## Inverse versus direct photoemission: how does the phase-space ratio scale?

> I am setting up near-ultraviolet inverse photoemission on an organic semiconductor that serves as the channel layer of a thin-film transistor. Electrons enter the empty level and I detect photons of 4 eV. The signal is said to be weaker than direct photoemission by the factor (photon wavevector/electron wavevector)². Where does this factor come from, how does it scale with each energy, and does the inverse signal blow up when the electrons become very slow, since the factor then diverges?

## Answer

For one and the same pair of electron states, and for fixed spin and polarisation,

$$
R\equiv\frac{d\sigma_{\rm inv}/d\Omega_{\rm photon}}{d\sigma_{\rm dir}/d\Omega_{\rm electron}}=\frac{q^2}{k^2}\simeq\frac{(h\nu)^2}{2mc^2E}.
$$

Here $q=h\nu/\hbar c$ and $k$ are the wavevectors in vacuum, and $E$ is the kinetic energy in vacuum. The level lies an energy $A>0$ below the vacuum level, so $h\nu=E+A$. The reverse of filling the empty level is photoemission from that level once it is filled, not photoemission from the highest level occupied in the neutral film.

With an assumed $A=$ 3 eV, your photon energy corresponds to $E=$ 1 eV, and $R=$ 1.57 × 10⁻⁵. The ratio does diverge as $E\to0$, but this does not force the inverse cross section to diverge. A solvable model below shows it going to zero.

### Where the ratio comes from

Take one electron in a real, local potential, a real bound state $b$, and photons that are plane waves in vacuum. The sample is heavy enough to take up momentum without taking up energy. Everything sits in a volume $V$, and $v$ is the electron speed. The golden rule needs a flux and a density of final states per unit energy and solid angle:

| Process | Incident flux | Density of final states |
|---|---|---|
| Direct | $c/V$ | $Vk^2/(8\pi^3\hbar v)$ |
| Inverse | $v/V$ | $Vq^2/(8\pi^3\hbar c)$ |

Dividing rate by flux gives

$$
\frac{d\sigma_{\rm dir}}{d\Omega}=\frac{2\pi}{\hbar}|M_{\rm dir}|^2\frac{V^2k^2}{8\pi^3\hbar vc},\qquad
\frac{d\sigma_{\rm inv}}{d\Omega}=\frac{2\pi}{\hbar}|M_{\rm inv}|^2\frac{V^2q^2}{8\pi^3\hbar vc}.
$$

The product $vc$ appears in both, so it cancels.

The matrix elements have equal size if the directions are reversed. Let the inverse process take an electron $\mathbf k$ to a photon $(\mathbf q,\boldsymbol\epsilon)$. Its partner absorbs a photon $(-\mathbf q,\boldsymbol\epsilon^*)$ and emits an electron $-\mathbf k$. The outgoing-electron state obeys $\psi^{(-)}_{-\mathbf k}=(\psi^{(+)}_{\mathbf k})^*$. Up to a common prefactor, the two matrix elements are therefore

$$
M_{\rm inv}\propto\int b\,e^{-i\mathbf q\cdot\mathbf r}\boldsymbol\epsilon^*\!\cdot\mathbf p\,\psi^{(+)}_{\mathbf k}\,d^3r,\qquad
M_{\rm dir}\propto\int \psi^{(+)}_{\mathbf k}e^{-i\mathbf q\cdot\mathbf r}\boldsymbol\epsilon^*\!\cdot\mathbf p\,b\,d^3r.
$$

Integration by parts turns one into minus the other, because $\boldsymbol\epsilon^*\cdot\mathbf q=0$. Hence $|M_{\rm inv}|=|M_{\rm dir}|$ and $R=q^2/k^2$.

**Counting.** Suppose the spin-independent level holds one electron in the direct process and is empty in the inverse one. Averaging over initial spins and summing over final spins gives a factor 1 in each direction. Summing over the two emitted polarisations, while averaging over the two absorbed ones, makes the measured ratio $2R$. The numbers below are for $R$ itself.

### Dimensional analysis

The ratio depends on $h\nu$, $E$, $m$, $c$ and possibly $\hbar$. Five quantities with three independent dimensions leave two groups,

$$x=\frac{h\nu}{mc^2},\qquad y=\frac{E}{mc^2},$$

so $R=f(x,y)$. Dimensions alone do not fix $f$; the wavevectors do. The relativistic relation $(\hbar ck)^2=E(E+2mc^2)$ gives

$$
R=\frac{x^2}{y(y+2)}=\frac{x^2}{2y}\left(1-\frac y2+\dots\right).
$$

The cancellation of $v$ holds for this dispersion too. For a relativistic electron, time reversal also flips the spins, and the equality is between the flipped states. At your energy the relative correction $y/2$ is 9.8 × 10⁻⁷, so the nonrelativistic formula suffices for three figures.

### Which energy is held fixed?

**Fixed photon energy, different levels.** This describes a detector with a fixed passband while $E$ is scanned. In the nonrelativistic formula $R\propto1/E$. Since $A>0$ requires $E<h\nu$, and $R$ falls with $E$, there is a lower bound:

$$R>\frac{h\nu}{h\nu+2mc^2}.$$

For your photon energy the bound is 3.91 × 10⁻⁶.

**Fixed level, different electron energies.** Now the photon energy follows $E$. With $a=A/mc^2<1$,

$$R=\frac{(y+a)^2}{y(y+2)}.$$

For $a\ll1$ there are three regimes:

| Regime | $R$ with leading corrections |
|---|---|
| $y\ll a$ | $\dfrac{a^2}{2y}\left[1+\left(\dfrac2a-\dfrac12\right)y\right]$ |
| $a\ll y\ll2$ | $\dfrac y2\left[1+\dfrac{2a}{y}-\dfrac y2\right]$ |
| $y\gg2$ | $1-\dfrac{2(1-a)}{y}$ |

The first two follow from expanding $(1+y/a)^2/(1+y/2)$ and $(1+a/y)^2/(1+y/2)$. The third follows from expanding $(1+a/y)^2/(1+2/y)$.

**Fixed electron energy, different levels.** The same formula gives the dependence on $A$. For nonrelativistic electrons a shallow level, $A\ll E$, has $R\simeq E/(2mc^2)+A/(mc^2)$, which tends to a constant. A deep level, $A\gg E$, has $R\simeq(A^2/2mc^2E)(1+2E/A)$, which grows quadratically.

### Where the crossovers lie

1. **Slow to fast electrons: $E=A$.** The leading terms $a^2/2y$ and $y/2$ meet here. With $u=E/A$, the nonrelativistic ratio is

   $$R=\frac{A}{2mc^2}\left(u+2+\frac1u\right).$$

   It is unchanged by $u\to1/u$, and at $u=1$ it is four times either leading term. Its local exponent is

   $$\frac{d\ln R}{d\ln E}=\frac{u-1}{u+1},$$

   which runs from $-1$ through 0 to $+1$. It equals $-1/2$ at $u=1/3$ and $+1/2$ at $u=3$, so the changeover spans a factor of nine in energy.

2. **The minimum.** Setting the derivative of the relativistic ratio to zero gives $y=a/(1-a)$ and

   $$R_{\min}=a(2-a)\simeq 2a.$$

   For the assumed level this is 1.17 × 10⁻⁵.

3. **Nonrelativistic to relativistic: $E=2mc^2$.** The leading terms $y/2$ and 1 meet here, at 1.02 × 10⁶ eV.

4. **Equal cross sections: $R=1$.** Solving $(y+a)^2=y(y+2)$ gives

   $$E_1=\frac{A^2}{2(mc^2-A)}.$$

   For the assumed level $E_1=$ 8.81 × 10⁻⁶ eV. Below this energy the inverse cross section per unit solid angle is the larger one. If the photon energy is held at your value instead, the condition $q=k$ gives 1.57 × 10⁻⁵ eV.

### Does the inverse signal diverge?

To answer this we need a matrix element. Take a zero-range potential that acts on $s$ waves, with the bound state

$$b(r)=\sqrt{\frac{\kappa}{2\pi}}\frac{e^{-\kappa r}}{r},\qquad \kappa=\frac{\sqrt{2mA}}{\hbar}.$$

Use nonrelativistic electrons and the dipole approximation. By parity, the $s$-wave part of the scattering state drops out, so the free plane wave is enough. The Fourier transform of $b$ is $\tilde b(k)=\sqrt{8\pi\kappa}/(\kappa^2+k^2)$. One photon has the vector-potential amplitude $\sqrt{\hbar/(2\epsilon_0\omega V)}$, with $\omega=2\pi\nu$, so

$$|M|^2V^2=\frac{e^2}{m^2}\,\frac{\hbar}{2\epsilon_0\omega}\,\hbar^2k^2\cos^2\theta\;\tilde b(k)^2,$$

where $\theta$ is the angle between a linear polarisation and $\mathbf k$. Inserting this in the golden-rule expressions, with the fine-structure constant $\alpha$, gives

$$
\frac{d\sigma_{\rm dir}}{d\Omega}=\frac{8\alpha}{\kappa^2}\frac{u^{3/2}}{(1+u)^3}\cos^2\theta,\qquad
\frac{d\sigma_{\rm inv}}{d\Omega}=2\alpha\left(\frac{\hbar}{mc}\right)^2\frac{u^{1/2}}{1+u}\cos^2\theta.
$$

Their limits are:

| | $u\ll1$ | $u\gg1$ |
|---|---|---|
| Direct, divided by $8\alpha\cos^2\theta/\kappa^2$ | $u^{3/2}(1-3u)$ | $u^{-3/2}(1-3/u)$ |
| Inverse, divided by $2\alpha(\hbar/mc)^2\cos^2\theta$ | $u^{1/2}(1-u)$ | $u^{-1/2}(1-1/u)$ |

So in this model both cross sections vanish for slow electrons. The ratio diverges because the direct one vanishes faster, by one power of $E$.

Both cross sections peak at $E=A$, where their ratio is smallest. At $\theta=0$ the peak values are $\alpha/\kappa^2$ and $\alpha(\hbar/mc)^2$. The inverse peak does not depend on the depth of the level. A large $R$ is therefore no guide to a large inverse signal.

Below $E=A$ both curves fall as the electrons become slower, the direct one more steeply, until they cross at $E_1=$ 8.81 × 10⁻⁶ eV. Plotted are the two cross sections of the zero-range model against the electron energy, for the assumed level at $A=$ 3 eV and $\theta=0$. To the left of the crossing the inverse cross section is the larger one, yet it keeps falling.

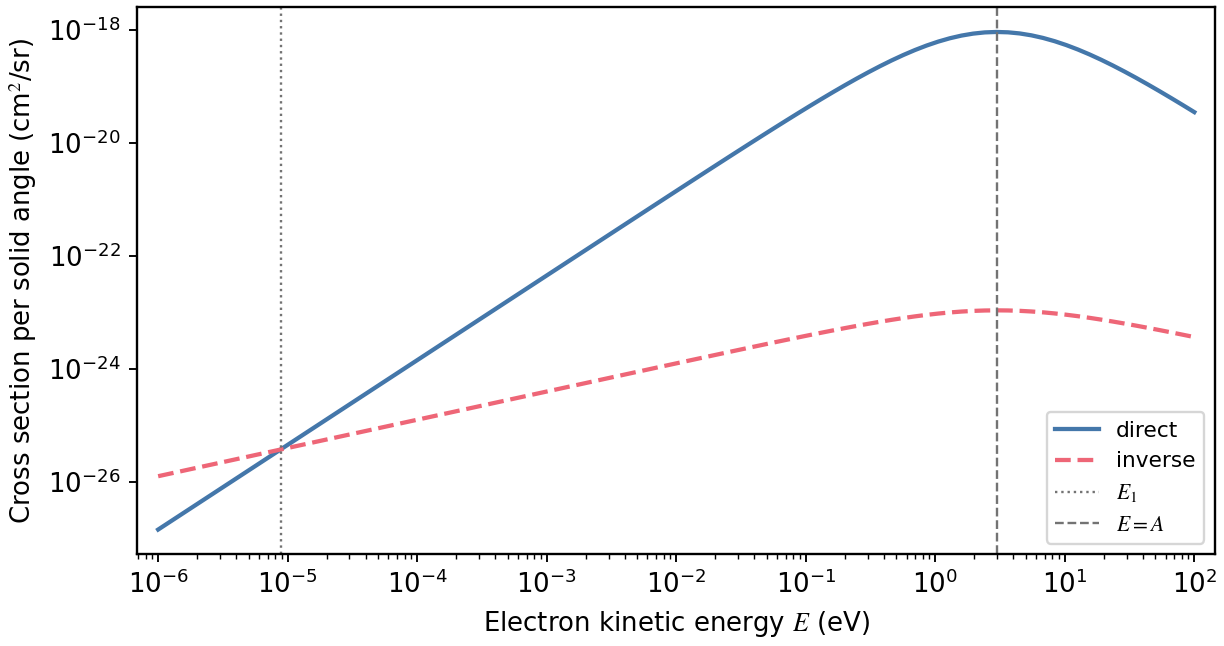

### Numbers for your photon energy

For the assumed level, $u=$ 0.333 and the local exponent at fixed $A$ is −0.500. This is the lower edge of the changeover defined above, so a pure slow-electron law is a poor substitute for the full formula:

| Approximation | $R$ |
|---|---|
| Leading slow-electron term, $A^2/(2mc^2E)$ | 8.81 × 10⁻⁶ |
| With the first correction, $1+2E/A$ | 1.47 × 10⁻⁵ |
| Full formula | 1.57 × 10⁻⁵ |

In the zero-range model with $\theta=0$, the cross sections per steradian are 6.02 × 10⁻¹⁹ cm² for direct and 9.42 × 10⁻²⁴ cm² for inverse photoemission. These are values of the model level, not of a particular organic compound.

Scanning the electron energy at your fixed photon energy selects other model levels, with $A=h\nu-E$:

| $E$ (eV) | $A$ (eV) | $R$ | $R/R_{\min}$ for that level |
|---|---|---|---|
| 0.5 | 3.5 | 3.13 × 10⁻⁵ | 2.29 |
| 1.0 | 3.0 | 1.57 × 10⁻⁵ | 1.33 |
| 2.0 | 2.0 | 7.83 × 10⁻⁶ | 1 |
| 3.0 | 1.0 | 5.22 × 10⁻⁶ | 1.33 |

The third column follows $1/E$ because $h\nu$ is fixed. The last column is $(h\nu)^2/(4AE)$ and equals 1 at $E=h\nu/2$, where the electron energy matches the depth of the level. In the zero-range model, that is also where each level's inverse cross section peaks as a function of $E$.